# Why collisions add no thermal resistance here

These notes follow a schematic one-dimensional gas: point particles of equal mass, colliding elastically between a hot and a cold wall.

**Lower left, first corner on the dark blue path.** Particle 1 gives up its shallow slope and takes the steep one that particle 2 had. In the frame of the struck particle, a projectile of mass $m$ hitting a mass $M$ keeps the fraction

$$R=\left(\frac{m-M}{m+M}\right)^2$$

of its kinetic energy. For $M=m$ this vanishes: the projectile stops and its whole velocity moves on. For $M=3m$, $R=1/4$, and that quarter travels backwards. Equal masses act like matched impedances.

**The long diagonal, from wall to wall.** Lay a ruler along it. The colour changes at every collision, but the slope never does. Count the changes: each is a chance for energy to be scattered back, and none is taken. The distance a particle travels between collisions therefore sets no mean free path for heat.

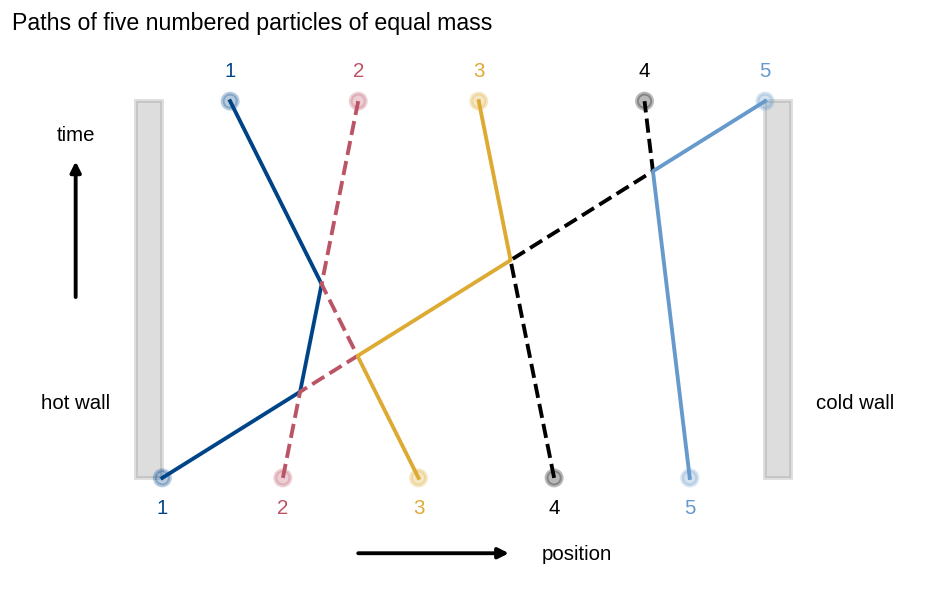

**Near mid-height, where dark blue meets dashed red.** Here particle 1 does turn back towards the hot wall, but not with the energy it brought from there. Follow its final straight segment backwards in time, down through two changes of colour, to find the particle that first had this velocity. Time runs upwards, so a line's horizontal span over the full height measures its speed. This line spans a little under a third of the gap, so it carries only about a tenth of the diagonal's kinetic energy. The particle returns; the hot wall's energy does not.

**The two rows of numbers.** The order is the same at the bottom and at the top, because impenetrable particles on a line can't pass one another. This confinement coexists with free transport of energy, since a velocity isn't tied to the particle that carries it.

**Upper right, where the diagonal reaches the cold wall.** Only here does the velocity's free flight end. Suppose that each wall re-emits particles with fresh thermal speeds, independent of how they arrived. Now double the gap $L$ at fixed density and fixed wall temperatures $T_L$ and $T_R$. Each crossing takes twice as long, but twice as many lines are under way, so the mean heat current $J$ is unchanged. The conductivity defined through the walls,

$$\kappa=\frac{JL}{T_L-T_R},$$

then doubles. The resistance $(T_L-T_R)/J$ stays finite, but it is set by emission at the walls and the density of carriers. The added length, with all its extra collisions, contributes nothing.